# The Andrei–Wiegmann Bethe equations of the Kondo model, solved for three electrons

## 1. Model and conventions

$N_e$ right-moving electrons with a linear spectrum and velocity $v$ live on a ring of length $L$. An impurity spin $1/2$, labelled $0$, sits at $x=0\equiv L$. Units are $\hbar=v=1$ until Section 7. The Hamiltonian is

$$H=-i\sum_{j=1}^{N_e}\partial_{x_j}+J\sum_{j=1}^{N_e}\delta(x_j)\left(\mathbf s_j\cdot\mathbf s_0-\tfrac14\right),\qquad 0<J<\pi. \tag{1}$$

The operator $P_{ij}=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_j$ exchanges two spins. It equals $+1$ on their triplet and $-1$ on their singlet. The coupling in (1) is $\tfrac J2(P_{j0}-1)$, which is $0$ on the triplet and $-J$ on the singlet.

The delta function is defined as the limit of a narrow potential of unit area, crossed by one electron at a time. Integrating the first-order Schrödinger equation across it gives $\psi(0^+)=S_{j0}\,\psi(0^-)$, with

$$S_{j0}=e^{-ig(P_{j0}-1)}=\frac{1-icP_{j0}}{1-ic},\qquad g=\frac J2,\quad c=\tan g. \tag{2}$$

The second form uses $P_{j0}^2=1$. The electron density defines the energy $D=N_e/L$.

## 2. Reduction to a spin problem

By antisymmetry, the wave function is fixed by its values in the sector $0<x_1<\dots<x_{N_e}<L$. Number the spin slots in the same order and take

$$\Psi=\det\!\left[e^{ik_jx_l}\right]\chi,\qquad E=\sum_jk_j,$$

where $\chi$ is a constant vector in the space of the $N_e+1$ spins.

The slots follow the order of the positions. Interchanging the order of electrons $i$ and $j$ therefore multiplies the spin amplitude by $P_{ij}$: the electron–electron S matrix is the permutation. This choice solves the Schrödinger equation because $\sum_j\partial_{x_j}$ annihilates any function of $x_i-x_j$.

An electron that reaches $x=L$ scatters off the impurity and reappears as the first in the order. The slots are then shifted by

$$U=P_{12}P_{23}\cdots P_{N_e-1,N_e},$$

which moves the last slot to the first place and every other slot up by one. The fermion sign $(-1)^{N_e-1}$ of this reordering cancels the sign from reordering the columns of the determinant. The boundary condition becomes

$$Z\chi=e^{-ik_jL}\chi\quad\text{for every }j,\qquad Z=U\,S_{N_e0}. \tag{3}$$

$Z$ is unitary. Write its eigenvalue as $z=e^{i\theta}$. Then $k_jL=2\pi n_j-\theta$ with distinct integers $n_j$, and

$$E=\frac{2\pi}{L}\sum_jn_j-D\,\theta. \tag{4}$$

The integers carry the charge excitations, and $\theta$ carries the spin dependence.

**Cutoff convention.** The linear spectrum has no lower bound, and adding $2\pi$ to $\theta$ is equivalent to lowering every $n_j$ by one. We require $n_j\ge0$ and fix the branch of $\theta$ by (9) below. The ground state is then the state with $n_j=0,\dots,N_e-1$ and the largest $\theta$.

## 3. Yang–Baxter relation and Bethe equations

Both S matrices belong to one family:

$$R_{ij}(u)=\frac{u-icP_{ij}}{u-ic},\qquad R_{j0}(1)=S_{j0},\qquad R_{ij}(0)=P_{ij}.$$

Assign the rapidity $1$ to each electron and $0$ to the impurity. Each S matrix is then $R$ at the difference of two rapidities. Multiplying out the permutations gives the Yang–Baxter relation

$$R_{12}(u-u')R_{13}(u)R_{23}(u')=R_{23}(u')R_{13}(u)R_{12}(u-u'). \tag{5}$$

Add an auxiliary spin $\mu$ and write the product of $R$ matrices as a $2\times2$ matrix in its space:

$$\mathcal M_\mu(u)=R_{\mu N_e}(u-1)\cdots R_{\mu1}(u-1)\,R_{\mu0}(u)=\begin{pmatrix}\mathcal A(u)&\mathcal B(u)\\ \mathcal C(u)&\mathcal D(u)\end{pmatrix}.$$

At $u=1$ the electron factors are permutations. Since $\mathrm{tr}_\mu P_{\mu j}=1$, the trace is $\mathcal A(1)+\mathcal D(1)=Z$.

Repeated use of (5), with a second auxiliary spin $\nu$, gives

$$R_{\mu\nu}(u-u')\mathcal M_\mu(u)\mathcal M_\nu(u')=\mathcal M_\nu(u')\mathcal M_\mu(u)R_{\mu\nu}(u-u').$$

Its entries show that the $\mathcal B$ operators commute with one another and that

$$\mathcal A(u)\mathcal B(u')=\frac{u-u'+ic}{u-u'}\mathcal B(u')\mathcal A(u)-\frac{ic}{u-u'}\mathcal B(u)\mathcal A(u'),$$

$$\mathcal D(u)\mathcal B(u')=\frac{u-u'-ic}{u-u'}\mathcal B(u')\mathcal D(u)+\frac{ic}{u-u'}\mathcal B(u)\mathcal D(u').$$

On the state $|\!\uparrow\rangle$ with all spins up, $\mathcal A(u)$ has the eigenvalue $1$ and $\mathcal D(u)$ has the eigenvalue

$$d(u)=\left(\frac{u-1}{u-1-ic}\right)^{N_e}\frac{u}{u-ic}.$$

Each $\mathcal B$ turns one spin down. Take

$$\chi=\prod_{a=1}^M\mathcal B(\Lambda_a+ic/2)\,|\!\uparrow\rangle$$

and commute $\mathcal A+\mathcal D$ through to the right. The first terms of the two commutation rules return $\chi$ multiplied by

$$\tau(u)=\prod_a\frac{u-\Lambda_a+ic/2}{u-\Lambda_a-ic/2}+d(u)\prod_a\frac{u-\Lambda_a-3ic/2}{u-\Lambda_a-ic/2}. \tag{6}$$

In the remaining terms, $u$ has replaced one argument $\Lambda_a+ic/2$. The coefficient of such a term is proportional to the residue of $\tau$ at that point. Setting these residues to zero gives the **Andrei–Wiegmann Bethe equations**

$$\boxed{\left(\frac{\Lambda_a-1+ic/2}{\Lambda_a-1-ic/2}\right)^{N_e}\frac{\Lambda_a+ic/2}{\Lambda_a-ic/2}=-\prod_{b=1}^M\frac{\Lambda_a-\Lambda_b+ic}{\Lambda_a-\Lambda_b-ic}} \tag{7}$$

The product includes $b=a$, whose factor is $-1$. We take the roots finite and distinct, with no factor in (7) zero or infinite. By the highest-weight theorem for Bethe vectors, a nonzero $\chi$ built from such roots has total spin

$$s_{\rm tot}=\tfrac12(N_e+1)-M.$$

Because $d(1)=0$, the eigenvalue of $Z$ is

$$z=\tau(1)=\prod_a\frac{\Lambda_a-1-ic/2}{\Lambda_a-1+ic/2}. \tag{8}$$

Its phase is taken as

$$\theta=\sum_a\vartheta(\Lambda_a),\qquad\vartheta(\Lambda)=\pi+2\arctan\frac{2(\Lambda-1)}{c}. \tag{9}$$

On the real axis $\vartheta$ rises from $0$ to $2\pi$. For complex roots it is continued from $\mathrm{Re}\,\Lambda=-\infty$, where it vanishes.

## 4. One electron

For $N_e=1$, $Z=S_{10}$. The triplet has $M=0$ and $\theta=0$. For the singlet, $M=1$, and (7) reads

$$(\Lambda-1+ic/2)(\Lambda+ic/2)=(\Lambda-1-ic/2)(\Lambda-ic/2).$$

The solution is $\Lambda=1/2$. Equation (9) gives $\theta=2\arctan c=J$, in agreement with the singlet eigenvalue $e^{iJ}$ of (2). The singlet lies $J/L$ below the triplet.

With one root, the right side of (7) is $1$. Two roots require $N_e\ge3$, since $s_{\rm tot}\ge0$. Three electrons and the impurity are thus the smallest system in which every kind of factor in (7) appears.

## 5. Three electrons

The 16 spin states form two singlets, three triplets and one quintet. We first diagonalise $Z=P_{12}P_{23}S_{30}$ directly and then solve (7).

### Direct diagonalisation

**Singlets.** The three electron spins contain two doublets, on which $U$ has the eigenvalues $\omega=e^{2\pi i/3}$ and $\bar\omega$. Each doublet couples with the impurity to one singlet.

In a total singlet the pairs $(1,2)$ and $(3,0)$ have the same spin, so $P_{30}=P_{12}$ there. Since $P_{12}UP_{12}=U^{-1}$, this operator interchanges the two singlets. Choosing their relative phase to make its matrix elements $1$,

$$Z=\frac1{1-ic}\begin{pmatrix}\omega&-ic\,\omega\\-ic\,\bar\omega&\bar\omega\end{pmatrix}.$$

The trace is $-1/(1-ic)$ and the determinant is $(1+ic)/(1-ic)$. The eigenvalues are

$$z_\pm=-\frac{1\pm iq}{2(1-ic)}=e^{i(\pi+g\pm\gamma)},\qquad q=\sqrt{3+4c^2},\quad\gamma=\arccos\left(\tfrac12\cos g\right). \tag{10}$$

**Triplets and quintet.** Each has one state with a single down spin. Let $\psi_l$ be the amplitude for the down spin in slot $l$, and put $\alpha=1/(1-ic)$, $\beta=-ic\,\alpha$. The eigenvalue equations are

$$z\psi_1=\alpha\psi_3+\beta\psi_0,\quad z\psi_2=\psi_1,\quad z\psi_3=\psi_2,\quad z\psi_0=\alpha\psi_0+\beta\psi_3.$$

Elimination gives $(z^3-\alpha)(z-\alpha)=\beta^2$. Insert $\alpha=e^{ig}\cos g$ and $\alpha^2-\beta^2=e^{2ig}$, and divide by $2z^2e^{ig}$:

$$G(\theta)\equiv\cos(2\theta-g)-\cos g\cos\theta=0. \tag{11}$$

In terms of $t=\tan(\theta/2)$,

$$G=\frac{2t\cos g}{(1+t^2)^2}\left(t^3-2ct^2-3t+2c\right).$$

The zero $t=0$ is the quintet. The triplets obey

$$t^3-2ct^2-3t+2c=0. \tag{12}$$

With $r=\sqrt{9+4c^2}$, the trigonometric solution of this cubic is

$$t_m=\frac23\left[c+r\cos\frac{\arccos\left[(2c/r)^3\right]+2\pi m}{3}\right],\qquad m=0,1,2. \tag{13}$$

### Solution of the Bethe equations

Write $x=\Lambda-1$.

**No root.** Here $\theta=0$, which is the quintet.

**One root.** Equation (7) equates $(x+ic/2)^3(x+1+ic/2)$ with the same expression at $-c$. This gives

$$4x^3+3x^2-c^2x-\tfrac14c^2=0.$$

By (9), $x=-c/(2t)$. Substitution reproduces (12). The three triplets have the roots $\Lambda=1-c/(2t_m)$.

**Two roots.** Collect them in $Q(x)=(x-x_1)(x-x_2)=x^2-wx+p$. Equation (7) says that

$$\left(x+\tfrac{ic}2\right)^3\left(x+1+\tfrac{ic}2\right)Q(x-ic)+\left(x-\tfrac{ic}2\right)^3\left(x+1-\tfrac{ic}2\right)Q(x+ic)$$

vanishes at $x_1$ and $x_2$, so it is divisible by $Q$. Use $Q(x\pm ic)=Q-c^2\pm icQ'$, drop the multiple of $Q$ and divide by $c^2$. What is left is

$$W=6x^4+4(1-w)x^3+(c^2-3w)x^2+c^2(1+w)x+\tfrac14c^2w-\tfrac18c^4.$$

Division of $W$ by $Q$ leaves a remainder linear in $x$. Both of its coefficients must vanish:

$$(1+2w)(c^2+w^2-4p)=0,$$

$$\tfrac14c^2w-\tfrac18c^4-p\,(c^2+w+2w^2-6p)=0.$$

The choice $w^2-4p=-c^2$ means $x_1-x_2=\pm ic$. It makes a factor of (7) zero or infinite and is excluded. Hence $w=-1/2$, and

$$48p^2-8c^2p-c^2(1+c^2)=0,\qquad p_\pm=\frac{c^2\mp cq}{12}.$$

The two singlets, labelled $+$ and $-$, have the roots

$$\Lambda_{1,2}=\frac34-\delta_\pm,\ \ \frac34+\delta_\pm,\qquad\delta_\pm^2=\frac{3-4c^2\pm4cq}{48}. \tag{14}$$

The $+$ pair is real for every $c>0$. The $-$ pair is real for $c^2<(2\sqrt3-3)/4$ and complex conjugate above that value. At that value its roots coincide, and the solution is taken as a limit.

Equation (8) gives

$$z=\frac{Q(ic/2)}{Q(-ic/2)}=\frac{2c\pm q-3i}{2c\pm q+3i}.$$

Cross-multiplication with $q^2=3+4c^2$ shows that this is $z_\pm$ of (10). The Bethe equations thus reproduce the eigenvalues of all $5+9+2=16$ states.

### The ground state is a singlet

For $c\to0$ the roots (14) behave as $1/2$ and $1\pm c/(2\sqrt3)$. Their phases (9) tend to $0$ and $\pi\pm\pi/3$. Continuity in $c$ fixes the branch in (10):

$$\theta_\pm=\pi+g\pm\gamma. \tag{15}$$

Since $\cos\gamma<1/2$, we have $\gamma>\pi/3$ and $\theta_+>4\pi/3+g$.

The cubic (12) is positive at $t=0$ and negative at $t=1$. It therefore has two positive roots, with $\theta<\pi$, and one negative root, $t_1$. Call the phase of the latter $\theta_t$. From (11),

$$G\left(\tfrac{4\pi}3\right)=\tfrac{\sqrt3}2\sin g>0,$$

$$G\left(\tfrac{4\pi}3+g\right)=-\tfrac12\cos g\,(1-\cos g)-\tfrac{\sqrt3}2\sin g\,(1+\cos g)<0.$$

It follows that

$$\frac{4\pi}3<\theta_t<\frac{4\pi}3+g<\theta_+.$$

The $+$ singlet, with two real roots, is the ground state for every $c>0$.

At $J=0$, (4) with $n_j=0,1,2$ gives $LE=6\pi-3\theta=2\pi,\ 4\pi,\ 6\pi$. These are the energies of free electrons in the orbitals $kL/2\pi=(0,0,1)$, $(0,1,1)$ and $(0,1,2)$.

Expanding (15) and (11) to second order in $g$,

$$\theta_+=\frac{4\pi}3+g+\frac{g^2}{2\sqrt3}+\dots,\qquad\theta_t=\frac{4\pi}3+\frac g3-\frac{g^2}{6\sqrt3}+\dots$$

The singlet–triplet splitting $\Delta=D(\theta_+-\theta_t)$ obeys

$$L\Delta=J+\frac{J^2}{2\sqrt3}+O(J^3). \tag{16}$$

For one electron $L\Delta=J$. The two added electrons raise the effective exchange at second order.

## 6. Many electrons and the scale $T_0$

Take $N_e$ odd and large at fixed $D$, and replace sums over roots by integrals. Define

$$\phi_n(x)=2\arctan\frac{2x}{nc},\qquad K_n(x)=\frac{\phi_n'(x)}{2\pi}=\frac1\pi\,\frac{nc/2}{x^2+(nc/2)^2}.$$

For real roots, the logarithm of (7) is

$$N_e\,\phi_1(\Lambda_a-1)+\phi_1(\Lambda_a)-\sum_b\phi_2(\Lambda_a-\Lambda_b)=2\pi I_a. \tag{17}$$

The $I_a$ are integers for odd $M$ and half-odd integers for even $M$.

**Filled state.** Let the $I_a$ be consecutive, with no vacancy. Differentiating (17) gives an equation for the root density $\sigma$, in which $*$ denotes convolution:

$$\sigma+K_2*\sigma=N_eK_1(\Lambda-1)+K_1(\Lambda). \tag{18}$$

The Fourier transform $\int K_n(x)e^{-i\xi x}dx$ is $e^{-nc|\xi|/2}$. Solving (18) therefore replaces each $K_1$ by the function $\kappa$ whose transform is $1/[2\cosh(c\xi/2)]$:

$$\sigma_0(\Lambda)=N_e\,\kappa(\Lambda-1)+\kappa(\Lambda),\qquad\kappa(x)=\frac1{2c\cosh(\pi x/c)}. \tag{19}$$

Since $\int\kappa\,dx=1/2$, this state has $M=(N_e+1)/2$ and is a singlet.

**Holes.** A vacancy at $\Lambda_h$ adds $\delta(\Lambda-\Lambda_h)$ to the left side of (18). The transform of $\sigma$ changes by $-e^{-i\xi\Lambda_h}/(1+e^{-c|\xi|})$. At $\xi=0$ this is $-1/2$, so each hole carries spin $1/2$.

By (4) and (9), the hole energy satisfies $\varepsilon+K_2*\varepsilon=D\vartheta$. With $\vartheta'=2\pi K_1(\Lambda-1)$ this gives $\varepsilon'=2\pi D\,\kappa(\Lambda-1)$. Integrating from $\varepsilon(-\infty)=0$,

$$\varepsilon(\Lambda)=2D\arctan e^{\pi(\Lambda-1)/c}>0. \tag{20}$$

**Complex roots.** We adopt the string hypothesis as a premise: at large $N_e$, complex roots form strings $\Lambda+\tfrac{ic}2(n+1-2l)$, with $l=1,\dots,n$ and $n\ge2$.

The factors of a string in (8) telescope. Its phase, continued as a whole from $\Lambda=-\infty$, is $\pi+\phi_n(\Lambda-1)$. The string also adds $K_{n-1}+K_{n+1}$, centred on $\Lambda$, to the left side of (18), which shifts $\sigma$ by $-K_{n-1}$. Because $K_1*K_{n-1}=K_n$, this shift cancels the phase of the string.

The spin excitation energy is thus the sum of the positive hole energies (20). The filled singlet is the ground state.

**The scale.** Equation (20) can be written as

$$\tan\frac{\varepsilon}{2D}=\frac{T_0}{D}\,e^{\pi\Lambda/c},\qquad\boxed{T_0=D\,e^{-\pi/c}} \tag{21}$$

The impurity term of (19) peaks at $\Lambda=0$, where the hole energy is $2D\arctan(T_0/D)$.

Dividing (19) by $\varepsilon'$ gives the number of hole states per unit energy. The electron term gives the constant $L/2\pi$. With $y=\tan(\varepsilon/2D)$, the impurity term gives

$$\rho_{\rm imp}(\varepsilon)=\frac{T_0}{2\pi}\,\frac{1+y^2}{T_0^2+D^2y^2}\ \longrightarrow\ \frac1\pi\,\frac{2T_0}{\varepsilon^2+4T_0^2}. \tag{22}$$

The limit is $D\to\infty$ at fixed $T_0$ and $\varepsilon$. In it, $D$ and $c$ enter through $T_0$ alone. The impurity adds a resonance of half-width $2T_0$ and height $1/(2\pi T_0)$.

The free density of states per spin and unit length is $\rho=1/2\pi$. Since $\pi/c=2\pi/J+O(J)$, the ratio of $T_0$ to $De^{-1/(\rho J)}$ tends to $1$ as $J\to0$.

## 7. Numbers and comparison

Consider a model metal line with one magnetic impurity, described by (1). Its parameters are assumed:

- the ratio $T_0/D$ = 5 × 10⁻⁴;
- the velocity $v$ = 10⁶ m/s;
- the density $N_e/L$ = 5 electrons per nm.

Inverting (21) gives $c=\pi/\ln(D/T_0)$ = 0.4133, and (2) gives $J$ = 0.784 in units of $\hbar v$. With units restored, $D=\hbar vN_e/L$ = 3.29 eV. The model's scale is $T_0$ = 1.65 meV, or $T_0/k_B$ = 19.1 K.

**Levels.** Three electrons at this density occupy a ring of length 0.600 nm. The table follows from (13), (14) and (9), with $n_j=0,1,2$ and $E_0$ the ground-state energy.

| $s_{\rm tot}$ | $M$ | Roots $\Lambda_a$ | $\theta$ | $E-E_0$ (eV) |
|---|---|---|---|---|
| 0 | 2 | 0.412, 1.088 | 4.624 | 0 |
| 1 | 1 | 1.136 | 4.309 | 1.04 |
| 0 | 2 | 3/4 ± 0.134 $i$ | 2.443 | 7.18 |
| 1 | 1 | 0.901 | 2.245 | 7.83 |
| 1 | 1 | 0.213 | 0.514 | 13.53 |
| 2 | 0 | none | 0 | 15.22 |

The splitting is $L\Delta/\hbar v$ = 0.946, larger than the one-electron value 0.784. The two terms of (16) give 0.961.

**Ground-state roots.** The $+$ singlet solves (17) with $I_a=\mp1/2$. It is the filled state of Section 6 at $N_e=3$.

In the filled state $I_a=a-(M+1)/2$, and the left side of (17) starts from $-\pi M$ at $\Lambda=-\infty$. The continuum density therefore places root $a$ where $\int_{-\infty}^{\Lambda}\sigma_0\,d\Lambda'=a-\tfrac12$, that is,

$$N_e\arctan e^{\pi(\Lambda-1)/c}+\arctan e^{\pi\Lambda/c}=\pi\left(a-\tfrac12\right). \tag{23}$$

For $N_e=1$ this gives $\Lambda=1/2$, the root of Section 4. For $N_e=3$, with $y=e^{\pi(\Lambda-1)/c}$, the addition theorem for the tangent gives

$$y^4-3\left(1+e^{-\pi/c}\right)y^2+e^{-\pi/c}=0.$$

Its positive solutions correspond to

$$\Lambda=\frac34\mp\delta_{\rm cont},\qquad\cosh\frac{2\pi\delta_{\rm cont}}{c}=3\cosh\frac{\pi}{2c}.$$

The centre $3/4$ agrees with (14) for every $c$. At the model's coupling:

| | Lower root | Upper root | Half-distance |
|---|---|---|---|
| Three electrons, (14) | 0.412 | 1.088 | 0.338 |
| Continuum density, (23) | 0.428 | 1.072 | 0.322 |

The continuum half-distance is smaller by 4.7 percent.

The plot below extends the comparison to other couplings at $N_e=3$, showing the exact ground-state roots (14) and the continuum positions (23) against $c$, with the model's value $c$ = 0.4133 marked. Both pairs start from $1/2$ and $1$ as $c\to0$ and spread symmetrically about $3/4$ as $c$ grows. The continuum positions stay just inside the exact ones over the whole range shown, although the state has only two roots.

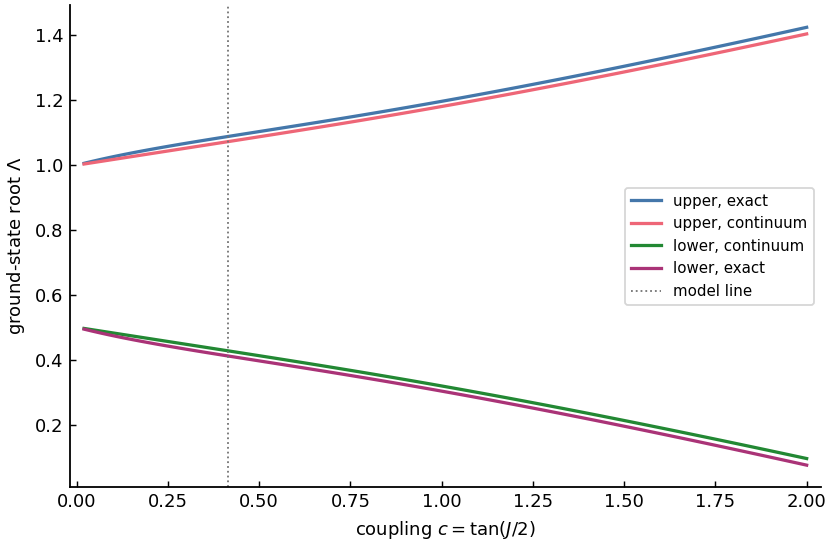

**Size needed for $T_0$.** The roots (14) are algebraic functions of $c$. The exponential $e^{-\pi/c}$ comes from the tail of $\kappa(\Lambda-1)$ at the impurity rapidity $\Lambda=0$, and so from the passage to a continuous root density.

For three electrons, the mean level spacing $2\pi\hbar v/L$ is 2100 times the half-width $2T_0$, so this ring does not resolve the resonance (22). The electron density of states $L/(2\pi\hbar v)$ reaches the impurity value $1/(2\pi T_0)$ at

$$L=\frac{\hbar v}{T_0},\qquad N_e=\frac{D}{T_0}.$$

For the model line this is a length of 400 nm, holding 2000 electrons.